# Depth smoothing of interstitial injection from periodic oxidation stripes

## Problem

A model semiconductor fills the half-space $z>0$. The coordinate $z$ is the depth, and $x$ runs along the surface across long parallel stripes of period $p$. Oxidising stripes inject self-interstitials, and the masked stripes between them inject none. Let $c(x,z)$ be the interstitial concentration in excess of its uniform equilibrium value, and let $g(x)$ be the number injected per unit area and time. The premises are:

1. The surface is flat and at rest, the state is steady, and nothing varies along the length of the stripes.
2. The interstitials obey Fick's law with a constant, isotropic diffusivity $D_I$. They are neither created nor lost in the bulk.
3. The surface removes $vc$ interstitials per unit area and time. The recombination velocity $v>0$ is the same on oxidising and masked parts.
4. The excess has period $p$ in $x$ and stays bounded as $z\to\infty$.

With flux into the crystal counted as positive, these premises give

$$\frac{\partial^2c}{\partial x^2}+\frac{\partial^2c}{\partial z^2}=0\qquad(z>0),\tag{1}$$

$$-D_I\,\frac{\partial c}{\partial z}\bigg|_{z=0}=g(x)-v\,c(x,0).\tag{2}$$

Write $k_n=2\pi n/p$ and $k=k_1$. Recombination is called slow when $v\ll D_Ik=2\pi D_I/p$.

For the numerical parts the period is $p$ = 800 nm. The oxidising stripes have width $p/2$, one of them is centred on $x=0$, and they inject at a uniform rate $G$. The assumed parameters of the model are $D_I$ = 10⁻⁹ cm²/s, $v$ = 10⁻⁶ cm/s and $G$ = 2 × 10⁷ cm⁻² s⁻¹. All numerical results belong to this model.

**(a)** Solve the smallest model that has both a mean excess and a lateral modulation.

**(b)** Find its lateral contrast as a function of depth, take the limit of slow recombination, and check the particle balance.

**(c)** Evaluate the model, and find the depth at which the contrast has fallen to 0.1 %.

**(d)** Derive the solution for a general periodic injection.

**(e)** Compare the smallest model with the full solution for sharp stripes.

**(f)** Bound the lateral variation for any non-negative injection of period $p$.

## Solution

### (a) The two-mode model

A constant has no modulation, and a cosine has no mean, so at least two basis functions are needed. Take $1$ and $\cos kx$:

$$g(x)=g_0+g_1\cos kx,\qquad c(x,z)=a_0(z)+a_1(z)\cos kx,$$

with $g_0>0$ and $g_1>0$. The second derivative with respect to $x$ maps each basis function onto a multiple of itself, and so does multiplication by the uniform $v$. Equations (1) and (2) therefore generate no further harmonic, and the two modes can be treated separately.

Equation (1) gives

$$a_0''=0,\qquad a_1''=k^2a_1 .$$

Boundedness removes the term linear in $z$ from $a_0$ and the growing exponential from $a_1$. What remains is $a_0=c_0$ and $a_1=Ae^{-kz}$, with constants $c_0$ and $A$. The constant part and the cosine part of (2) read

$$0=g_0-vc_0,\qquad D_IkA=g_1-vA .$$

Solving for $c_0$ and $A$ gives

$$\boxed{c(x,z)=\frac{g_0}{v}+\frac{g_1}{v+D_Ik}\,e^{-kz}\cos kx .}\tag{3}$$

The mean injection is removed by surface recombination alone. The modulated injection has two parallel paths: recombination, with velocity $v$, and diffusion into the crystal, with velocity $D_Ik$. The two velocities add in the denominator of $A$.

The same model can be written with two lateral sites. Let $c_S=c(0,z)=a_0+a_1$ be the excess under the centre of a stripe, and $c_M=c(p/2,z)=a_0-a_1$ the excess under the centre of a mask. Then

$$\frac{d^2}{dz^2}\begin{pmatrix}c_S\\c_M\end{pmatrix}=\frac{k^2}{2}\begin{pmatrix}1&-1\\-1&1\end{pmatrix}\begin{pmatrix}c_S\\c_M\end{pmatrix}.$$

The matrix, including its prefactor, has the eigenvalue $0$ for the vector $(1,1)$ and the eigenvalue $k^2$ for $(1,-1)$. Lateral exchange thus leaves the sum of the two sites unchanged and makes their difference decay with depth at the rate $k$.

### (b) Contrast, slow recombination and particle balance

Define the contrast between the two centre lines, and a dimensionless recombination velocity, by

$$K(z)=\frac{c(0,z)-c(p/2,z)}{c(0,z)+c(p/2,z)},\qquad \varepsilon=\frac{v}{D_Ik}=\frac{vp}{2\pi D_I}.$$

For the two-mode model, marked by the index 2, the contrast is $a_1/a_0$. Equation (3) gives

$$\boxed{K_2(z)=\frac{g_1}{g_0}\,\frac{\varepsilon}{1+\varepsilon}\,e^{-z/\ell},\qquad \ell=\frac1k=\frac{p}{2\pi}.}\tag{4}$$

The first factor is the contrast of the source. The second is a reduction that is already present at the surface. The third is the smoothing with depth. Its length $\ell$ is the distance over which the contrast falls by a factor $e$, and it contains neither $v$ nor $D_I$.

**Slow recombination.** The condition $v\ll2\pi D_I/p$ means $\varepsilon\ll1$. To leading order in $\varepsilon$,

$$A\simeq\frac{g_1}{D_Ik}=\frac{g_1p}{2\pi D_I},\qquad K_2(z)\simeq\frac{g_1}{g_0}\,\varepsilon\,e^{-z/\ell}.\tag{5}$$

Each of these forms is $1+\varepsilon$ times the full expression, so its relative error is $\varepsilon$. In this limit diffusion fixes the amplitude of the modulation, while recombination fixes the mean $c_0=g_0/v$. The contrast becomes small as $v$ decreases because the mean grows while the amplitude stays finite. At $v=0$ the condition $g_0=vc_0$ cannot be met, and there is no bounded steady state.

**Particle balance.** The lateral current through the plane $x=p/4$, per unit length of stripe, is

$$J=\int_0^\infty\left(-D_I\frac{\partial c}{\partial x}\right)_{x=p/4}dz=D_IkA\int_0^\infty e^{-kz}\,dz=D_IA .$$

The net inflow through the surface between $x=0$ and $x=p/4$ is

$$\int_0^{p/4}\bigl[g(x)-v\,c(x,0)\bigr]\,dx=D_IkA\int_0^{p/4}\cos kx\,dx=D_IA .$$

No current crosses the plane $x=0$, where $\partial c/\partial x$ vanishes, so the equality of these two expressions is the required balance. The surplus injected under a stripe passes sideways and recombines under the mask. Stopping the first integral at depth $z$ shows that the fraction $1-e^{-z/\ell}$ of this current flows above that depth. The layer of thickness $\ell$ carries 63.2 % of it.

### (c) Numbers

The sharp stripes have $g=G$ for $\lvert x\rvert<p/4$ and $g=0$ in the rest of the period. Their Fourier cosine coefficients are

$$g_0=\frac G2,\qquad g_n=\frac2p\int_{-p/4}^{p/4}G\cos k_nx\,dx=\frac{2G}{n\pi}\sin\frac{n\pi}{2}\quad(n\ge1).\tag{6}$$

The two-mode model keeps $g_0=G/2$ and $g_1=2G/\pi$, so that $g_1/g_0=4/\pi$. Since this ratio exceeds 1, the two-mode source is negative around the centre of the mask. It represents the first two Fourier components of the non-negative stripe source, and part (e) adds the others by linearity.

| Quantity | Formula | Value |
|---|---|---|
| Smoothing length | $\ell=p/2\pi$ | 127 nm |
| Diffusion velocity | $D_Ik$ | 7.85 × 10⁻⁵ cm/s |
| Velocity ratio | $\varepsilon=v/(D_Ik)$ | 0.0127 |
| Mean excess | $c_0=g_0/v$ | 1.00 × 10¹³ cm⁻³ |
| Surface amplitude | $A=g_1/(v+D_Ik)$ | 1.60 × 10¹¹ cm⁻³ |
| Amplitude from (5) | $g_1/(D_Ik)$ | 1.62 × 10¹¹ cm⁻³ |
| Surface contrast | $K_2(0)=A/c_0$ | 1.60 % |

The surface is in the slow regime, and (5) overestimates the amplitude by 1.27 %. Because $A<c_0$, the excess is positive everywhere.

At depth $\ell$ the contrast retains 36.8 % of its surface value. At a depth of one period it retains the fraction $e^{-2\pi}$, or 0.187 %.

Inverting (4), a prescribed contrast $K_*<K_2(0)$ is reached at

$$z_*=\ell\,\ln\frac{K_2(0)}{K_*}.\tag{7}$$

For $K_*$ = 0.1 % this gives $z_*$ = 353 nm, which is 2.77 times $\ell$.

Changing one parameter at a time separates the roles of $v$ and $p$:

| Case | $c_0$ (cm⁻³) | $A$ (cm⁻³) | $K_2(0)$ (%) | $\ell$ (nm) |
|---|---|---|---|---|
| Data as stated | 1.00 × 10¹³ | 1.60 × 10¹¹ | 1.60 | 127 |
| $v$ divided by 10 | 1.00 × 10¹⁴ | 1.62 × 10¹¹ | 0.162 | 127 |
| $p$ doubled | 1.00 × 10¹³ | 3.16 × 10¹¹ | 3.16 | 255 |

Dividing $v$ by 10 multiplies the mean by 10, raises the amplitude by 1.1 % and leaves $\ell$ unchanged. Doubling the period leaves the mean unchanged, multiplies the amplitude by 1.98 and doubles $\ell$.

### (d) General periodic injection

Let $g$ be bounded and piecewise smooth, with the Fourier series

$$g(x)=g_0+\sum_{n\ge1}g_n\cos(k_nx-\varphi_n),$$

where the $\varphi_n$ are constant phases. Expand $c$ in a Fourier series in $x$ as well. By (1), each coefficient of wavenumber $k_n$ obeys $a''=k_n^2a$, and its bounded solution is proportional to $e^{-k_nz}$. By (2), the surface amplitude $A_n$ of the harmonic with phase $\varphi_n$ satisfies $(v+D_Ik_n)A_n=g_n$. Hence

$$\boxed{c(x,z)=\frac{g_0}{v}+\sum_{n\ge1}\frac{g_n\,e^{-k_nz}}{v+D_Ik_n}\cos(k_nx-\varphi_n).}\tag{8}$$

The $g_n$ are bounded, so for $z>0$ the exponentials make the series and its derivatives converge.

The solution is unique. The difference of two solutions satisfies the same equations with $g=0$. Each of its Fourier amplitudes, multiplied by $v+D_Ik_n>0$, must then vanish, including that for $n=0$.

Relative to the mean, harmonic $n$ has the amplitude

$$\frac{A_ne^{-k_nz}}{c_0}=\frac{g_n}{g_0}\,\frac{\varepsilon}{n+\varepsilon}\,e^{-nz/\ell}.\tag{9}$$

The terms $n=0$ and $n=1$ of (8), with $\varphi_1=0$, are the two-mode solution (3), and adding further harmonics does not alter them. Each higher harmonic repeats the same calculation with the shorter decay length $\ell/n$.

### (e) Sharp stripes compared with two modes

By (6), the even harmonics with $n\ge2$ vanish and the odd ones alternate in sign. Every odd harmonic takes opposite values at $x=0$ and $x=p/2$, so the sum of the concentrations on the two centre lines is $2c_0$. With $q=e^{-z/\ell}$ and $n=2j+1$, equation (9) gives the contrast of the sharp stripes:

$$K_s(z)=\frac{4\varepsilon}{\pi}\sum_{j=0}^\infty\frac{(-1)^j\,q^{2j+1}}{(2j+1)(2j+1+\varepsilon)}.\tag{10}$$

The first term is $K_2(z)$. To sum the series, insert

$$\frac{1}{n+\varepsilon}=\int_0^1t^{\,n+\varepsilon-1}\,dt .$$

The power series of $\arctan(qt)/t$ converges uniformly for $0\le t\le1$ and $q\le1$, so sum and integral may be exchanged:

$$K_s(z)=\frac{4\varepsilon}{\pi}\int_0^1t^{\,\varepsilon-1}\arctan(qt)\,dt .\tag{11}$$

The terms of (10) alternate and decrease in magnitude. By the Leibniz criterion the sum lies below the first term and above the sum of the first two. The relative difference $\delta=1-K_s/K_2$ therefore satisfies

$$0<\delta(z)<B(z),\qquad B(z)=\frac{1+\varepsilon}{3(3+\varepsilon)}\,e^{-2z/\ell}.\tag{12}$$

Equations (4), (11) and (12) give the following values.

| Depth | $z$ (nm) | $K_2$ (%) | $K_s$ (%) | $\delta$ (%) | $B$ (%) |
|---|---|---|---|---|---|
| Surface | 0 | 1.60 | 1.47 | 8.47 | 11.2 |
| $\ell$ | 127 | 0.589 | 0.580 | 1.45 | 1.52 |
| $2\ell$ | 255 | 0.217 | 0.216 | 0.204 | 0.205 |
| $3\ell$ | 382 | 0.0797 | 0.0797 | 0.0277 | 0.0278 |

The two-mode model overestimates the contrast at every depth, and the bound on its relative error decays with the length $\ell/2$.

Between $2\ell$ and $3\ell$, the contrast of the sharp stripes falls with an effective decay length $\ell/\ln[K_s(2\ell)/K_s(3\ell)]$ of 127.5 nm, compared with $\ell$ = 127.3 nm. Solving $K_s(z)=K_*$ numerically gives a depth smaller than the two-mode result (7) by 0.056 nm.

For vanishingly slow recombination, the ratio of the two contrasts at the surface tends to Catalan's constant:

$$\lim_{\varepsilon\to0}\frac{K_s(0)}{K_2(0)}=\int_0^1\frac{\arctan t}{t}\,dt=\sum_{j=0}^\infty\frac{(-1)^j}{(2j+1)^2}.$$

Its value is 0.9160. In this limit $\delta(0)$ is 8.40 %, below the bound $1/9$ that follows from (12).

### (f) Bound for any non-negative injection

If $g(x)\ge0$ and $g_0>0$, then

$$\lvert g_n\rvert=\left\lvert\frac2p\int_0^pg(x)\cos(k_nx-\varphi_n)\,dx\right\rvert\le\frac2p\int_0^pg(x)\,dx=2g_0 .$$

Insert this in (9), use $n+\varepsilon>n$, and sum the logarithmic series. For $z>0$ and every $x$,

$$\boxed{\frac{\lvert c(x,z)-c_0\rvert}{c_0}<2\varepsilon\sum_{n\ge1}\frac{q^n}{n}=-2\varepsilon\ln\!\left(1-e^{-z/\ell}\right).}\tag{13}$$

With the stated $p$, $v$ and $D_I$, no such injection pattern produces a relative deviation above 1.17 % at depth $\ell$. The sharp stripes give 0.580 % on their centre lines at that depth.

Since $-\ln(1-q)\le q/(1-q)$, the right side of (13) is at most

$$\frac{2\varepsilon}{1-e^{-1}}\,e^{-z/\ell}\qquad\text{for }z\ge\ell .$$

This bound has the same two factors as the slow-recombination result (5) of the two-mode model. Under premises 1 to 4, the lateral variation below depth $\ell$ is limited by a multiple of $\varepsilon=vp/(2\pi D_I)$ times an exponential of decay length $p/2\pi$, whatever the shape of the non-negative injection. The mean excess $g_0/v$ is the same at every depth.

Three nearly parallel lines emerge at depths beyond $\ell$ when the contrasts $K_2$ and $K_s$ and the bound (13) are plotted on a logarithmic scale against depth, for $p$ = 800 nm and $\varepsilon$ = 0.0127: all three approach the same decay length $\ell$ = 127 nm. The sharp stripes lie slightly below the two-mode model near the surface and merge with it well before the contrast reaches $K_*$ = 0.1 % at $z_*$ = 353 nm. The bound rises steeply towards the surface, but at large depth it exceeds both contrasts only by a factor of 1.6.

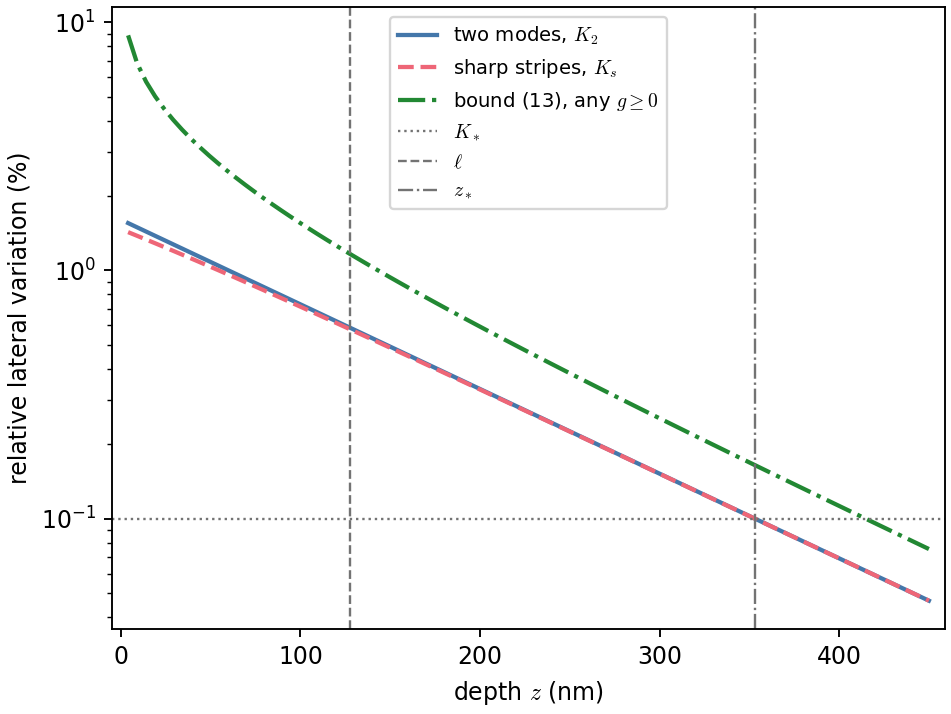

